# Find the voltage across an avalanche junction

In a reverse-biased junction, a fast carrier can knock loose an electron–hole pair, and the new carriers can do the same. The curves are calculated for a linearly graded junction with ionisation coefficients close to those of silicon. Panel (a) shows two runs at the same voltage $V$: the electron share of the current in run 1, and the hole share in run 2. Panel (b) covers a range of voltages up to breakdown, $V_B$.

**What is $V/V_B$ in panel (a)? If you can read any height to within 0.01, which run fixes it more tightly?**

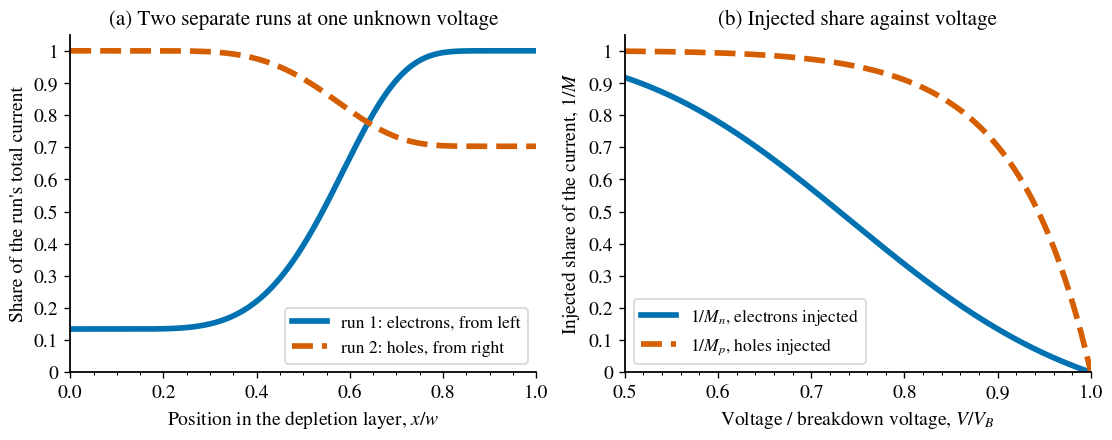

**Line of reasoning**

1. Electrons drift to the right and holes to the left, while the total current is the same at every position. In run 1, the only electrons at the left edge are the injected ones. The blue curve's height there is therefore the injected share, $1/M_n$, where $M_n$ is the gain for injected electrons.

2. Holes enter at the right edge, so the orange curve must be read at that end. Its height there is $1/M_p$, with $M_p$ the gain for injected holes.

3. Carry each height across to the curve of the same colour in panel (b), then go down to the voltage axis. Both land at $V/V_B \approx 0.90$. One reading would have been enough; the second tests whether the two runs really share a voltage.

4. Now compare the slopes in panel (b) at that voltage. Orange is about twice as steep, so an error of 0.01 in height shifts the voltage by about 0.003 $V_B$ on orange, but 0.006 $V_B$ on blue. Read this way, the steeper curve wins.

**Answer:** $V \approx 0.90\,V_B$, with run 2 giving the tighter graph reading. With this junction's $V_B$ of 345 V, that is about 310 V.

Near $0.6\,V_B$ the choice would reverse: follow the orange curve back to see why.

Timing: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
